Dear colleague,

You bake a wide pad edge in a 248 nm resist for 60 s. Acid from the exposed side meets quencher from the unexposed side, and the two overlap in a thin zone where they neutralise each other. If one condition of the bake or the formulation changes, does that zone widen or narrow, and by how much?

THE MODEL

Let x run across the edge, with x < 0 exposed. The pad is wide compared with the diffusion length and its edge is straight, so x is the one coordinate needed. Exposure leaves acid at concentration H₀ for x < 0 and none for x > 0. Quencher starts at Q₀ on both sides, with Q₀ < H₀. Acid h and quencher q share one diffusivity D and vanish together at the rate k h q:

∂h/∂t = D ∂²h/∂x² − k h q
∂q/∂t = D ∂²q/∂x² − k h q

Subtracting removes the reaction. The difference u = h − q simply diffuses from its initial step:

u = (H₀/2) erfc[x/√(4Dt)] − Q₀

The front is the place where u = 0. It lies at x_f = 2η√(Dt), with erf η = 1 − 2Q₀/H₀. The downward slope of u there is

g = H₀ exp(−η²) / [2√(πDt)]

Near the front, u ≈ −g(x − x_f). Acid flows into the zone at D g per unit area. If the zone has width w, both concentrations in it are of order g w, and it consumes about k (g w)² w per unit area. Equating supply and consumption gives

w = [D/(k g)]^(1/3)

The scaling can be made precise. Put ξ = (x − x_f)/w, h = g w f(ξ) and q = g w (f + ξ). The quasi-steady balance D ∂²h/∂x² = k h q becomes f″ = f (f + ξ), with f → −ξ on the acid side and f → 0 on the quencher side. No parameter is left. The full width at half maximum of the rate, or any width set at a fixed fraction of the peak rate, is therefore a fixed number times w. That number cancels in every ratio of two widths below.

Inserting g gives the working formula:

w = [2√π D^(3/2) t^(1/2) exp(η²) / (k H₀)]^(1/3)

At fixed η the zone grows as t^(1/6).

THE REFERENCE CASE

I use assumed values throughout: D = 10 nm²/s, k = 100 nm³/s, H₀ = 0.04 nm⁻³ and Q₀ = 0.02 nm⁻³. The numbers therefore belong to this model resist. Since Q₀ = H₀/2, η = 0 and the front stays at the original edge. At the end of the bake √(Dt) = 24.5 nm and w = 6.01 nm.

PREDICTIONS BY REASONING

1. Double the bake time. Diffusion flattens u, so acid and quencher enter the zone more slowly and interpenetrate further before they are consumed. The zone widens, but weakly: the slope falls as t^(−1/2), and w takes a cube root of that.

2. Halve the neutralisation constant k. Each species survives longer in the other's territory. The zone widens as k^(−1/3).

3. Double the diffusivity D. The answer depends on what controls k.
(a) If k stays fixed, D acts twice: the species penetrate further before reacting, and the slope is flatter. Both effects widen the zone, and together they give D^(1/2).
(b) If every encounter at a separation R neutralises, Smoluchowski's steady-state law for dilute, uncorrelated reactants gives k = 8πDR, because the relative diffusivity is 2D. Faster motion then also means faster reaction. The first effect cancels and the flatter slope remains, so w grows as D^(1/6).

4. Halve the quencher loading Q₀. It is tempting to expect a narrower zone, because there is less quencher to overlap with. But quencher was loaded on both sides, so the step in u has height H₀ whatever Q₀ is. What changes is the position of the front. It moves towards the unexposed side, away from the steepest point of u, and the zone widens. Raising Q₀ from the reference value moves the front the other way and also widens the zone. A small change of either sign has no first-order effect on w.

5. Double the acid concentration H₀ at fixed Q₀. Two effects compete. The higher step steepens u, which narrows the zone. The front also moves to a flatter part of the profile, which widens it. For a small increase the steepening wins, because it is first order and the effect of the shift is second order. For a doubling, the calculation must decide.

PREDICTIONS BY CALCULATION

Each change starts from the reference width of 6.01 nm.

1. Bake time 120 s: the factor is 2^(1/6) = 1.12, so w = 6.75 nm.

2. k halved: the factor is 2^(1/3) = 1.26, so w = 7.57 nm.

3a. D doubled, k fixed: the factor is 2^(1/2) = 1.41, so w = 8.50 nm.

3b. D doubled, k proportional to D: the factor is 2^(1/6) = 1.12, so w = 6.75 nm. This equals the result of doubling the time, because D and t now enter only through the product Dt. The assumed k corresponds to R = 0.398 nm.

4. Q₀ halved: erf η = 1/2, so η = 0.477. The factor is exp(η²/3) = 1.08, so w = 6.48 nm. The front meanwhile moves by 23.4 nm. The zone widens by 0.473 nm, far less than it moves.

5. H₀ doubled: Q₀/H₀ is again 1/4, so η and the front position are the same as in change 4. The factor is 2^(−1/3) exp(η²/3) = 0.856, so w = 5.15 nm. The steepening wins and the zone narrows.

Changes 4 and 5 make a useful pair. They put the front in the same place, yet one widens the zone and the other narrows it. The ratio of their widths is 2^(1/3), because the slope at a given η is proportional to H₀. Front position alone therefore does not determine the width.

The zone width w is plotted against the quencher loading Q₀ for H₀ = 0.04 nm⁻³ and for 0.08 nm⁻³, with D = 10 nm²/s, k = 100 nm³/s and a bake of 60 s held fixed. At the reference loading, marked by the vertical line, the upper curve has its minimum, so a change of Q₀ in either direction widens the zone. Doubling H₀ at that loading leads straight down to the lower curve, where the zone is narrower.

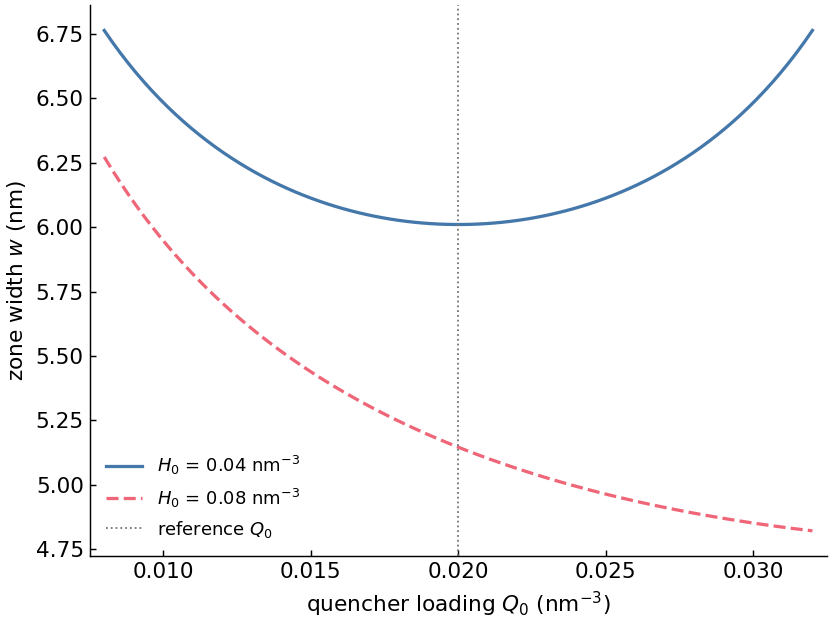

WHAT THE PREDICTIONS REST ON

The quasi-steady balance drops two terms. The explicit time change of h, compared with diffusion across the zone, is of order w²/(Dt). This ratio is 0.060 in the reference case and stays below one tenth in every case above. The drift of the front has speed η√(D/t) and contributes a term of relative order |η|w/√(Dt). That is zero for changes 1 to 3, 0.13 for change 4 and 0.10 for change 5. The same two ratios control the bending of u across the zone, since ∂²u/∂x² = −(x/2Dt) ∂u/∂x.

Quencher deep in the exposed region must also be gone by the end of the bake. There h ≥ H₀ − Q₀, so q falls at least as fast as exp[−k(H₀ − Q₀)t]. The exponent has magnitude 120 in the reference case and half that when k is halved.

With these premises, w²/(Dt) falls as t^(−2/3) at fixed η: the zone widens in nanometres while it narrows relative to the diffusion length.